\textbf{Student.} A silica-alumina bead carries coke in its pores, and hot gas with oxygen burns it off. I want the time needed to reach a given conversion. Where do we start?

\textbf{Lecturer.} With a model whose premises we can list. The bead is a sphere of constant radius $R$, and its silica-alumina skeleton does not react. At $t=0$ the coke is spread evenly through the sphere, with $\rho$ moles of coke per unit of bead volume, and the pores hold no oxygen. One mole of oxygen, called A, consumes $b$ moles of coke, called B:
\begin{equation}
\mathrm{A(gas)} + b\,\mathrm{B(solid)} \rightarrow \text{one mole of gaseous product}.
\label{stoich}
\end{equation}
If we treat coke as carbon that burns to carbon dioxide, then $\mathrm{C}+\mathrm{O_2}\rightarrow\mathrm{CO_2}$ and $b=1$.

\textbf{Student.} Why insist on one mole of gaseous product?

\textbf{Lecturer.} It removes a convective term. When nothing accumulates in the pores, each mole of oxygen moving inward is matched by one mole of product moving outward, and the remaining gas stands still. The net molar flux is then zero, and I describe the oxygen flux by Fick's law alone, with a constant effective diffusivity $D_e$. This $D_e$ refers to the full cross-section of the bead, pores and skeleton together.

\textbf{Student.} And where does the coke burn? The whole bead is porous, so oxygen could be everywhere.

\textbf{Lecturer.} Here the model makes a definite choice. All reaction takes place on a sharp spherical front of radius $r_c(t)$. Inside the front lies the core, with its original coke and no oxygen. Outside lies a burned shell, with no coke. The reaction is irreversible and of first order, so the front consumes
\begin{equation}
k_s c_c \quad \text{moles of oxygen per unit front area and time},
\label{rate}
\end{equation}
where $c_c$ is the oxygen concentration on the shell side of the front. The front area is that of the smooth sphere, $4\pi r_c^2$, so $k_s$ has the dimension of a velocity.

\textbf{Student.} What about the gas outside?

\textbf{Lecturer.} It has a constant oxygen concentration $C$ far from the bead. A gas film with constant transfer coefficient $k_g$ separates it from the outer surface, where the concentration is $c_s$. The temperature is uniform and constant, so $k_s$, $D_e$ and $k_g$ keep their values throughout the burn. All concentrations count moles per volume of gas.

\textbf{Student.} How do you define conversion?

\textbf{Lecturer.} As the burned fraction of the initial coke. The coke is evenly spread, so the remaining fraction equals the ratio of core volume to bead volume:
\begin{equation}
1-X=\frac{\tfrac43\pi r_c^3\,\rho}{\tfrac43\pi R^3\,\rho}
=\left(\frac{r_c}{R}\right)^3,
\qquad r_c=R(1-X)^{1/3}.
\label{conv}
\end{equation}
Finding $t(X)$ therefore amounts to finding the time at which the front reaches $r_c$.

\textbf{Student.} The front moves, so the oxygen profile changes with time. That sounds like a partial differential equation with a moving boundary.

\textbf{Lecturer.} It is one. With $\varepsilon$ the gas-filled fraction of the shell volume, the oxygen balance reads
\begin{equation}
\varepsilon\frac{\partial c}{\partial t}
=\frac{1}{r^2}\frac{\partial}{\partial r}
\left(r^2D_e\frac{\partial c}{\partial r}\right),
\qquad r_c<r<R .
\label{pde}
\end{equation}
The pseudo-steady premise sets the left side to zero. It also drops the oxygen that fills the pores newly opened by the moving front. At each instant the profile is then the steady one for the current $r_c$.

\textbf{Student.} You are throwing away storage because it is inconvenient. Can you at least say how much oxygen is involved?

\textbf{Lecturer.} Yes, by comparing two amounts. Let $V_s$ be the volume of the burned shell. The steady profile we are about to find nowhere exceeds $C$, so the shell stores at most $\varepsilon C V_s$. The coke that once filled this volume has consumed $\rho V_s/b$ of oxygen. Hence
\begin{equation}
\frac{\text{oxygen stored}}{\text{oxygen consumed}}
\le \frac{\varepsilon b C}{\rho}.
\label{storage}
\end{equation}
The shell volume cancels, so this bound holds at every stage of the burn. We shall put numbers into it at the end.

\textbf{Student.} Fine. Solve the steady profile.

\textbf{Lecturer.} With the left side of \eqref{pde} equal to zero, $r^2\,dc/dr$ is a constant. Call it $K$. Then $dc/dr=K/r^2$, and integration outward from the front gives
\begin{equation}
c(r)=c_c+K\left(\frac1{r_c}-\frac1r\right).
\label{profile}
\end{equation}
The condition $c(R)=c_s$ fixes the constant:
\begin{equation}
K=\frac{c_s-c_c}{1/r_c-1/R}.
\label{K}
\end{equation}

\textbf{Student.} Fick's law has a minus sign. Where did it go?

\textbf{Lecturer.} The minus sign belongs to the flux in the direction of increasing $r$, which is $-D_e\,dc/dr$. I count the flow $\dot n$ of oxygen as positive when it enters the bead, so a second minus sign cancels the first. Through any sphere of radius $r$ in the shell,
\begin{equation}
\dot n=4\pi r^2D_e\frac{dc}{dr}=4\pi D_eK
=4\pi D_e\,\frac{c_s-c_c}{1/r_c-1/R}.
\label{shell}
\end{equation}
The radius $r$ has dropped out, as it must when nothing accumulates between two spheres.

\textbf{Student.} That still leaves $c_s$ and $c_c$ unknown.

\textbf{Lecturer.} The film and the front supply two more expressions for the same flow. What crosses the film enters the shell, and what leaves the shell reacts at the front:
\begin{equation}
\dot n=4\pi R^2k_g(C-c_s),\qquad
\dot n=4\pi r_c^2k_sc_c .
\label{ends}
\end{equation}
With \eqref{shell} we have three linear equations for $\dot n$, $c_s$ and $c_c$. Solve each for its concentration difference:
\begin{equation}
\begin{aligned}
C-c_s&=\frac{\dot n}{4\pi}\,\frac{1}{k_gR^2},\\
c_s-c_c&=\frac{\dot n}{4\pi}\,\frac{1}{D_e}
\left(\frac1{r_c}-\frac1R\right),\\
c_c&=\frac{\dot n}{4\pi}\,\frac{1}{k_sr_c^2}.
\end{aligned}
\label{drops}
\end{equation}
Add the three lines. The left sides telescope to $C$, and both unknown concentrations disappear:
\begin{equation}
\dot n=\frac{4\pi C}{\dfrac{1}{k_gR^2}
+\dfrac{1}{D_e}\left(\dfrac1{r_c}-\dfrac1R\right)
+\dfrac{1}{k_sr_c^2}} .
\label{flow}
\end{equation}
The flow is positive, so all three differences in \eqref{drops} are nonnegative. The concentration thus rises from $c_c$ to $c_s\le C$, which is what the storage bound \eqref{storage} used.

\textbf{Student.} Would the same trick work for another reaction order?

\textbf{Lecturer.} For a positive order $m\ne1$ the addition would still work, but the result would not be proportional to $\dot n$. With a front rate $k_mc_c^m$, the last line of \eqref{drops} becomes $c_c=[\dot n/(4\pi r_c^2k_m)]^{1/m}$. The sum is then a nonlinear equation for $\dot n$, and \eqref{flow} does not follow from it. First-order kinetics is what turns the reaction into a resistance independent of the flow.

\textbf{Student.} So far you have a flow of oxygen. I asked about coke.

\textbf{Lecturer.} The stoichiometry connects them. The core holds $\tfrac43\pi r_c^3\rho$ moles of coke and loses $b\dot n$ moles per unit time:
\begin{equation}
-\frac{d}{dt}\left(\frac43\pi r_c^3\rho\right)
=-4\pi r_c^2\rho\,\frac{dr_c}{dt}=b\,\dot n .
\label{core}
\end{equation}
Insert \eqref{flow}, divide by $4\pi r_c^2\rho$, and move the factor $r_c^2$ into the denominator:
\begin{equation}
-\frac{dr_c}{dt}=\frac{bC/\rho}
{\dfrac{r_c^2}{k_gR^2}
+\dfrac{1}{D_e}\left(r_c-\dfrac{r_c^2}{R}\right)
+\dfrac1{k_s}} .
\label{speed}
\end{equation}

\textbf{Student.} I see trouble at the centre. In \eqref{flow} the diffusion resistance contains $1/r_c$ and the reaction resistance contains $1/r_c^2$. Both blow up as the core vanishes. Does the burn ever finish?

\textbf{Lecturer.} Look at what is left to burn. The oxygen flow does fall to zero, but the coke in a layer of given thickness shrinks as $r_c^2$. Equation \eqref{speed} contains both effects. As $r_c\to0$, its first two denominator terms vanish, and the front speed tends to $bCk_s/\rho$, which is finite and positive. The front therefore reaches the centre in a finite time.

\textbf{Student.} Then integrate.

\textbf{Lecturer.} Separate the variables in \eqref{speed}. The front starts at $R$ when $t=0$ and stands at $r_c$ at time $t$. Reversing the limits absorbs the minus sign:
\begin{equation}
t=\frac{\rho}{bC}\int_{r_c}^{R}\left[
\frac{r^2}{k_gR^2}
+\frac1{D_e}\left(r-\frac{r^2}{R}\right)
+\frac1{k_s}\right]dr .
\label{integral}
\end{equation}
Each term is a power of $r$, so
\begin{equation}
t=\frac{\rho}{bC}\left[
\frac{R^3-r_c^3}{3k_gR^2}
+\frac1{D_e}\left(\frac{R^2-r_c^2}{2}-\frac{R^3-r_c^3}{3R}\right)
+\frac{R-r_c}{k_s}\right].
\label{trc}
\end{equation}
Now write $r_c=Ru$ with $u=(1-X)^{1/3}$. The first term becomes $R(1-u^3)/(3k_g)=RX/(3k_g)$. The third becomes $R(1-u)/k_s$. In the second, the bracket is
\begin{equation}
R^2\left(\frac{1-u^2}{2}-\frac{1-u^3}{3}\right)
=\frac{R^2}{6}\left(1-3u^2+2u^3\right).
\label{bracket}
\end{equation}
Restoring $u^2=(1-X)^{2/3}$ and $u^3=1-X$ gives the conversion-time law:
\begin{equation}
\begin{aligned}
t={}&\tau_fX+\tau_a\left[1-3(1-X)^{2/3}+2(1-X)\right]\\
&+\tau_r\left[1-(1-X)^{1/3}\right],
\end{aligned}
\label{law}
\end{equation}
with
\begin{equation}
\tau_f=\frac{\rho R}{3bk_gC},\qquad
\tau_a=\frac{\rho R^2}{6bD_eC},\qquad
\tau_r=\frac{\rho R}{bk_sC}.
\label{taus}
\end{equation}
The indices stand for film, burned shell (the ash layer of the model) and reaction.

\textbf{Student.} Adding times bothers me. It looks as if the bead first waits for the film, then for diffusion, then for reaction.

\textbf{Lecturer.} All three steps run together at every instant. They share one flow, so at a given $r_c$ their resistances add. By \eqref{speed}, the time the front spends on a thin layer is proportional to that sum. Integration preserves the sum, and so the times add at fixed conversion. Setting $X=1$ in \eqref{law} gives the time for complete burn-off:
\begin{equation}
t(1)=\tau_f+\tau_a+\tau_r .
\label{total}
\end{equation}
Each $\tau$ is the complete burn-off time when the other two resistances are set to zero.

\textbf{Student.} I can imagine losing a factor in the shell term. Convince me that the 6 in $\tau_a$ is right.

\textbf{Lecturer.} Test it where curvature drops out. Keep shell diffusion alone and let the burned depth $\delta=R-r_c$ be small compared with $R$. For a flat layer the oxygen flux is $D_eC/\delta$, so $\rho\,d\delta/dt=bD_eC/\delta$. With $\delta=0$ at the start, this integrates to
\begin{equation}
t_{\text{flat}}=\frac{\rho\,\delta^2}{2bD_eC}.
\label{flat}
\end{equation}
For the sphere, factor the polynomial in \eqref{bracket}:
\begin{equation}
1-3u^2+2u^3=(1-u)^2(1+2u),\qquad 1-u=\frac{\delta}{R}.
\label{factor}
\end{equation}
As $u\to1$ the last factor tends to 3. The shell term then tends to
\begin{equation}
\frac{\rho R^2}{6bD_eC}\cdot\frac{3\delta^2}{R^2}
=\frac{\rho\,\delta^2}{2bD_eC},
\label{match}
\end{equation}
in agreement with \eqref{flat}. A 3 in place of the 6 would have doubled the flat-layer time.

\textbf{Student.} One more objection. If nine tenths of the coke is gone, I would budget one tenth of the total time for the rest.

\textbf{Lecturer.} That budget is too short whenever $\tau_a$ or $\tau_r$ is positive. Differentiate \eqref{law} twice:
\begin{equation}
\frac{d^2t}{dX^2}=\frac{2\tau_a}{3}(1-X)^{-4/3}
+\frac{2\tau_r}{9}(1-X)^{-5/3}>0,\qquad 0<X<1 .
\label{convex}
\end{equation}
The curve $t(X)$ is strictly convex and continuous up to $X=1$, so it lies below the chord from $(0,0)$ to $(1,t(1))$:
\begin{equation}
t(X)<X\,t(1),\qquad 0<X<1 .
\label{chord}
\end{equation}
At nine tenths conversion, less than nine tenths of the total time has passed, and more than one tenth remains.

\textbf{Student.} How much more? Take a bead and give me minutes.

\textbf{Lecturer.} Take a model bead of radius $R=$ 1.5 mm at 950 K, in gas at 1 atm with an oxygen mole fraction of 0.05. The ideal gas law, with gas constant $R_g$, gives
\begin{equation}
C=\frac{yP}{R_gT},
\label{gas}
\end{equation}
which is 0.641 mol\,m$^{-3}$. The bead carries $w=$ 0.04 kg of coke per kg of coke-free bead. For the coke-free bead I use an assumed density $\rho_b$ of 1.2 g\,cm$^{-3}$, skeleton and pores together. Coke counts as carbon with atomic mass 12.011 amu, which sets its molar mass $M$, and
\begin{equation}
\rho=\frac{w\rho_b}{M}
\label{density}
\end{equation}
is 4.00 kmol\,m$^{-3}$. With combustion to carbon dioxide, $b=1$.

\textbf{Student.} And the three rate parameters?

\textbf{Lecturer.} All three are assumed values for this model bead: $k_g=$ 10 cm\,s$^{-1}$, $D_e=$ 1 mm$^2$\,s$^{-1}$ and $k_s=$ 1 cm\,s$^{-1}$. Equation \eqref{taus} then gives

\begin{tabular}{ll}
film, $\tau_f$ & 0.519 min\\
burned shell, $\tau_a$ & 38.9 min\\
reaction, $\tau_r$ & 15.6 min\\
complete burn-off, $t(1)$ & 55.0 min
\end{tabular}

\textbf{Student.} Before you go on, you owe me the storage bound.

\textbf{Lecturer.} With an assumed gas-filled fraction $\varepsilon=$ 0.5, the right side of \eqref{storage} is 80.2 parts per million. The oxygen stored in the shell is at most that fraction of the oxygen already consumed.

\textbf{Student.} Accepted. Now the last tenth of the coke.

\textbf{Lecturer.} At $X=$ 0.9, \eqref{conv} puts the front at $r_c=$ 0.696 mm. The film, shell and reaction terms of \eqref{law} are 0.467, 21.6 and 8.35 min, and their sum is
\begin{equation}
t(X)=\tau_fX+\tau_a(1-u)^2(1+2u)+\tau_r(1-u),
\label{numbers}
\end{equation}
or 30.4 min. Complete burn-off takes 55.0 min, so the last tenth of the coke needs 24.7 min, which is 44.8 \% of the total.

Compared with your proportional budget, $X=t/t(1)$, the conversion of this bead runs ahead throughout the burn, as the plot of $X$ against $t/t(1)$ shows for $R=$ 1.5 mm, $C=$ 0.641 mol\,m$^{-3}$, $k_g=$ 10 cm\,s$^{-1}$, $D_e=$ 1 mm$^2$\,s$^{-1}$ and $k_s=$ 1 cm\,s$^{-1}$. The curve reaches $X=$ 0.9 after 55.2 \% of the total time and then flattens towards complete burn-off, so the last tenth of the coke takes up the long stretch to the right of the vertical line.

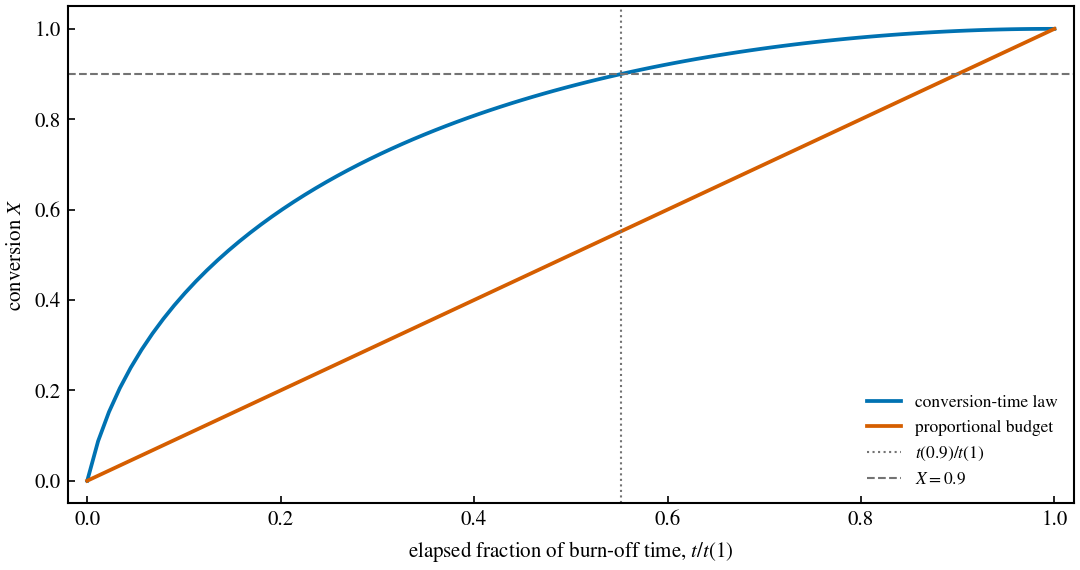

\textbf{Student.} Which step holds it up at that moment?

\textbf{Lecturer.} Compare the concentration differences in \eqref{drops}. Divided by $C$, they are the shares of the three resistances in the denominator of \eqref{speed}. At this conversion the film takes 0.453 \%, the shell 78.5 \% and the reaction 21.0 \%. Diffusion through the burned shell is the largest resistance of this model bead at that instant, and $\tau_a$ is also the largest of its three times.